# Spreading resistance where a thin film steps up to a thick one

Dear colleague,

Your thin germanium body lies on a buried insulator and meets thicker regrown germanium at a vertical riser. Counting squares on each side leaves out the resistance of the bending current lines at the riser. The six problems below derive that resistance in closed form and then apply it to your geometry.

**Conventions.** Current $I$ flows along $+x$, from thin to thick. The film occupies $0<y<a$ for $x<0$ and $0<y<b$ for $x>0$, with $s=a/b<1$. The flat face is $y=0$, and the riser is the segment $x=0$, $a<y<b$. The width $W$ lies along the third axis, on which nothing depends. The resistivity $\rho$ is isotropic, ohmic and the same on both sides. No current crosses the flat face, the top faces or the riser. Logarithms are natural, and I abbreviate

$$\Lambda=\ln\frac{1+s}{1-s}.$$

## Problem 1. What is the excess resistance?

Find the form of the potential in each arm, and define a resistance that belongs to the step alone.

**Solution.** With $\mathbf J=-\nabla\phi/\rho$ and $\nabla\cdot\mathbf J=0$, the potential obeys Laplace's equation, and its normal derivative vanishes on the walls. Separation of variables gives, for arms that extend to infinity,

$$\phi=\phi_L-\frac{\rho I}{Wa}x+\sum_{n\ge1}A_n\cos\frac{n\pi y}{a}\,e^{n\pi x/a}\qquad(x<0),$$

$$\phi=\phi_R-\frac{\rho I}{Wb}x+\sum_{n\ge1}B_n\cos\frac{n\pi y}{b}\,e^{-n\pi x/b}\qquad(x>0).$$

The growing exponentials are absent because the current density must become uniform far away. The linear terms carry the current $I$. The cosine terms carry no net current, since they average to zero over the thickness.

If counting squares up to the plane $x=0$ were the full answer, the two linear parts would meet there. Their mismatch defines the excess resistance:

$$R_{\rm ex}=\frac{\phi_L-\phi_R}{I}.$$

Now put metal end faces at distances $\ell_1$ in the thin arm and $\ell_2$ in the thick arm. On these planes the potential above departs from a constant by terms that decay at least as fast as $e^{-\pi\ell_1/a}$ and $e^{-\pi\ell_2/b}$. Making the planes equipotential therefore changes the total resistance by an amount that tends to zero as they recede, and

$$R_{\rm tot}-\frac{\rho}{W}\left(\frac{\ell_1}{a}+\frac{\ell_2}{b}\right)\to R_{\rm ex}.$$

## Problem 2. Which map straightens the film?

Find the derivative of the conformal map from the upper half of the complex $t$ plane to the film, $z=x+iy$. Then write down the potential in the $t$ plane.

**Solution.** Let $t$ run along the real axis so that the film lies to the left of its boundary:

- $0<t<\infty$ is the flat face, from $x=-\infty$ to $x=+\infty$.
- $-\infty<t<-1$ is the top of the thick arm, traversed back to the corner $z=ib$.
- $-1<t<-p$ is the riser, traversed down to the corner $z=ia$.
- $-p<t<0$ is the top of the thin arm, traversed out to $x=-\infty$.

Three boundary points can be assigned freely, here $0$, $-1$ and $\infty$. The number $p$, with $0<p<1$, must be found.

In the Schwarz–Christoffel formula a corner of interior angle $\alpha$ contributes a factor with exponent $\alpha/\pi-1$. The corner at $ib$ has $\alpha=\pi/2$ and exponent $-1/2$. The corner at $ia$ has $\alpha=3\pi/2$ and exponent $+1/2$. The end of the thin arm counts as a corner of zero angle, with exponent $-1$. Hence

$$\frac{dz}{dt}=\frac{C}{t}\sqrt{\frac{t+p}{t+1}}.$$

The two thicknesses fix $C$ and $p$. On a very large half-circle from positive to negative $t$, the root tends to 1 and $\int dt/t=i\pi$. The point $z$ crosses the thick arm from bottom to top, so $i\pi C=ib$. On a very small half-circle the root tends to $\sqrt p$, and $z$ crosses the thin arm, so $i\pi C\sqrt p=ia$. Therefore

$$C=\frac b\pi,\qquad p=s^2,\qquad \frac{dz}{dt}=\frac{b}{\pi t}\sqrt{\frac{t+s^2}{t+1}}.$$

A conformal map carries harmonic functions into harmonic functions and insulating walls into insulating walls. In the $t$ plane the current leaves $t=0$ radially:

$$\phi=-\frac{\rho I}{\pi W}\ln|t|+\text{const}.$$

This function has zero normal derivative on the real axis. The current through a half-circle of radius $r$ is

$$\frac W\rho\cdot\frac{\rho I}{\pi W r}\cdot\pi r=I.$$

The potential is finite at both corners of the riser, so it is the solution sought in Problem 1.

## Problem 3. Where does each point of the flat face go?

Integrate the map, and fix the constant of integration so that the riser lies at $x=0$.

**Solution.** Take the root itself as the variable:

$$u=\sqrt{\frac{t+s^2}{t+1}},\qquad t=\frac{u^2-s^2}{1-u^2}.$$

Then

$$\frac{dt}{t}=\left(\frac{2u}{u^2-s^2}+\frac{2u}{1-u^2}\right)du,$$

and multiplication by $u$ gives

$$\frac{\pi}{b}\,dz=\left(\frac{2s^2}{u^2-s^2}+\frac{2}{1-u^2}\right)du .$$

Both terms are elementary:

$$z=\frac b\pi\left[\ln\frac{1+u}{1-u}+s\ln\frac{u-s}{u+s}\right]+z_0 .$$

To find $z_0$, look at the riser. There $u^2$ is negative and $u=iv$, where $v$ runs from $0$ at $t=-s^2$ to $\infty$ at $t=-1$. Both logarithms have arguments of modulus 1, so

$$z-z_0=\frac{ib}{\pi}\left[2\arctan v+s\left(\pi-2\arctan\frac vs\right)\right].$$

This is purely imaginary. It equals $isb=ia$ at $v=0$ and tends to $ib$ as $v\to\infty$. These are the two corners, so $z_0=0$.

On the flat face $t>0$ and $s<u<1$, which gives the real position

$$x=\frac b\pi\left[\ln\frac{1+u}{1-u}-s\ln\frac{u+s}{u-s}\right].$$

## Problem 4. What is the mismatch?

Expand $x(t)$ far out in each arm, and obtain $R_{\rm ex}$.

**Solution.** Two identities follow from the definition of $u$:

$$1-u^2=\frac{1-s^2}{t+1},\qquad u^2-s^2=\frac{t(1-s^2)}{t+1}.$$

*Thick arm, $t\to\infty$.* Here $u\to1$ and $1-u\to(1-s^2)/(2t)$, so that

$$\frac{\pi x}{b}=\ln\frac{4t}{1-s^2}-s\Lambda+o(1).$$

Solving for $\ln t$,

$$\ln t=\frac{\pi x}{b}+\lambda_R+o(1),\qquad \lambda_R=s\Lambda+\ln\frac{1-s^2}{4}.$$

*Thin arm, $t\to0$.* Here $u\to s$ and $u-s\to t(1-s^2)/(2s)$, so that

$$\frac{\pi x}{b}=\Lambda-s\ln\frac{4s^2}{t(1-s^2)}+o(1).$$

Division by $s$, with $sb=a$, gives

$$\ln t=\frac{\pi x}{a}+\lambda_L+o(1),\qquad \lambda_L=-\frac{\Lambda}{s}+\ln\frac{4s^2}{1-s^2}.$$

Insert both into $\phi=-(\rho I/\pi W)\ln t$. The terms linear in $x$ reproduce those of Problem 1. The constants are $\phi_L=-(\rho I/\pi W)\lambda_L$ and $\phi_R=-(\rho I/\pi W)\lambda_R$, up to a common shift. Hence

$$R_{\rm ex}=\frac{\rho}{\pi W}(\lambda_R-\lambda_L).$$

The two logarithms without $\Lambda$ combine into $\ln[(1-s^2)^2/(16s^2)]$, and the result is

$$\boxed{R_{\rm ex}=\frac{\rho}{\pi W}F(s),\qquad F(s)=\left(s+\frac1s\right)\ln\frac{1+s}{1-s}+2\ln\frac{1-s^2}{4s}}$$

No approximation has entered beyond the premises stated at the start and the two long arms. The thicknesses appear only through their ratio: scaling $a$ and $b$ together leaves $R_{\rm ex}$ unchanged.

## Problem 5. Does the formula pass independent checks?

Examine the sign, the slope and both limits of $F$. Then bound $R_{\rm ex}$ from above without using the map.

**Solution.** Since $s+1/s=2+(1-s)^2/s$, the function can be rearranged as

$$F=2\ln\frac{(1+s)^2}{4s}+\frac{(1-s)^2}{s}\,\Lambda .$$

For $0<s<1$ both terms are positive, because $(1+s)^2-4s=(1-s)^2>0$. As $s\to1$ both vanish: a film without a step has no excess resistance.

Differentiating the boxed form, all terms without $\Lambda$ cancel, and

$$\frac{dF}{ds}=-\frac{1-s^2}{s^2}\,\Lambda<0 .$$

At fixed $a$, thicker regrowth thus means a larger excess resistance. For small $s$, the series $\Lambda=2s+2s^3/3+\dots$ gives

$$F=2+2\ln\frac{1}{4s}+\frac{2s^2}{3}+\dots,$$

so the growth with $b$ becomes logarithmic.

The small-$s$ expansion, cut off after its logarithm, is plotted with the closed form of $F$ against $s$ on a logarithmic axis; no other parameter enters. The two curves merge towards small $s$, where $F$ follows a straight line. Towards $s=1$ the closed form levels off at zero, while the limiting form continues to negative values.

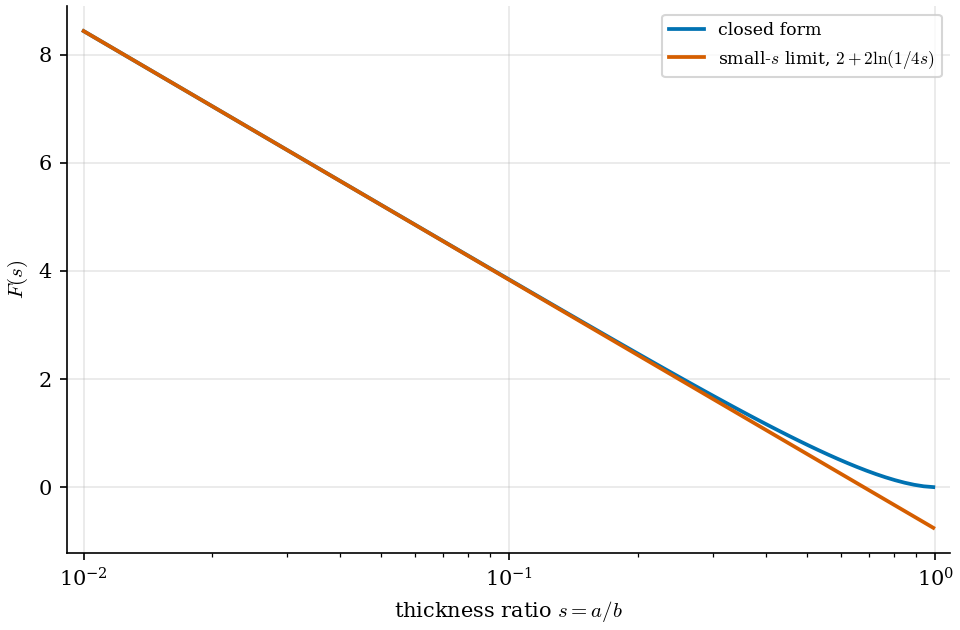

For the bound I use Thomson's principle. Among all divergence-free current densities that respect the insulating walls and carry total current $I$ between two metal end faces, the true one has the least Joule dissipation. As a trial, let the current stay uniform throughout the thin arm and enter the thick arm uniformly through $0<y<a$. At $x=0^+$ its Fourier series is

$$J_x=\frac{I}{Wb}\left[1+\sum_{n\ge1}d_n\cos\frac{n\pi y}{b}\right],\qquad d_n=\frac{2\sin n\pi s}{n\pi s}.$$

Continue each term into the thick arm with $k=n\pi/b$ and $j_n=Id_n/(Wb)$:

$$J_x=j_n\cos(ky)\,e^{-kx},\qquad J_y=j_n\sin(ky)\,e^{-kx}.$$

This field is divergence-free, and $J_y$ vanishes at $y=0$ and $y=b$. The cross terms in the dissipation integrate to zero over $y$. Over an infinite arm, term $n$ dissipates

$$\rho W j_n^2\, b\int_0^\infty e^{-2kx}dx=\frac{\rho I^2}{W}\,\frac{d_n^2}{2n\pi}.$$

A finite arm contains at most this much. Subtracting the squares of both arms and letting the end faces recede gives

$$R_{\rm ex}\le\frac{\rho}{W}\,U(s),\qquad U(s)=\frac{2}{\pi^3s^2}\sum_{n\ge1}\frac{\sin^2 n\pi s}{n^3}.$$

At $s=1/4$ the squared sine is $1/2$ for odd $n$, 1 for $n=2,6,10,\dots$ and 0 for multiples of 4. The sum of $1/n^3$ over odd $n$ is $7\zeta(3)/8$, so the series equals

$$\left(\frac12+\frac18\right)\frac{7\zeta(3)}{8}=\frac{35\,\zeta(3)}{64},\qquad U\!\left(\tfrac14\right)=\frac{35\,\zeta(3)}{2\pi^3}.$$

In units of $\rho/W$ the bound is 0.678, and the closed form gives 0.650. The closed form lies below the bound, as it must.

## Problem 6. What does the step cost in your germanium body?

A germanium-on-insulator body of thickness 6 nm, width 50 nm and length 30 nm joins regrown germanium of thickness 24 nm at both ends. Each regrown section is 120 nm long and ends in a metal face that covers its full cross-section. Body and regrown parts share an assumed resistivity of 0.001 Ω cm. Interfaces between body and regrowth, and between regrowth and metal, are assumed to add no resistance. Find the excess resistance and the total. Then double the regrown thickness to 48 nm and compare.

**Solution.** First check that the steps may be treated as isolated. The slowest cosine term of Problem 1 falls by a factor $e^{-\pi L/a}$ along the body of length $L$, which is 1.51 × 10⁻⁷. Along a regrown section of length $d$ it falls by $e^{-\pi d/b}$, which is 1.51 × 10⁻⁷ for the thinner regrowth and 3.88 × 10⁻⁴ for the thicker one. I therefore drop the coupling between the steps and that between step and metal.

The second step is the mirror image of the first, with the current reversed. Neither change alters a resistance, so both steps have the same $R_{\rm ex}$ and

$$R_{\rm tot}=\frac{\rho}{W}\left[\frac La+\frac{2d}{b}+\frac{2F(s)}{\pi}\right].$$

It is useful to express the excess as an added length of thin body, $\Delta$. Setting $\rho\Delta/(Wa)=R_{\rm ex}$ gives

$$\Delta=\frac{a\,F(s)}{\pi}.$$

The model values are:

| Quantity | Regrowth 24 nm | Regrowth 48 nm |
|---|---|---|
| $s=a/b$ | 0.250 | 0.125 |
| $F(s)$ | 2.04 | 3.40 |
| $R_{\rm ex}$ per step (Ω) | 130 | 216 |
| added length $\Delta$ per step (nm) | 3.90 | 6.49 |
| $R_{\rm tot}$ (Ω) | 3260 | 2430 |

For the thinner regrowth the two steps together make up 7.98 % of the total resistance.

Doubling the thickness removes 2.50 squares from each regrown section, but the step then adds 0.431 squares of spreading. The change still lowers the total, although spreading takes back 17.2 % of the saving that a count of squares promises.

These resistances belong to the model and scale in proportion to the assumed $\rho$. The values of $F$, the added lengths and the percentages do not depend on $\rho$. If you measure the three lengths $a$, $b$ and $d$, you can therefore predict what fraction of the saving survives the doubling before you know the value of $\rho$, provided the premises of the model hold, including the same resistivity on both sides.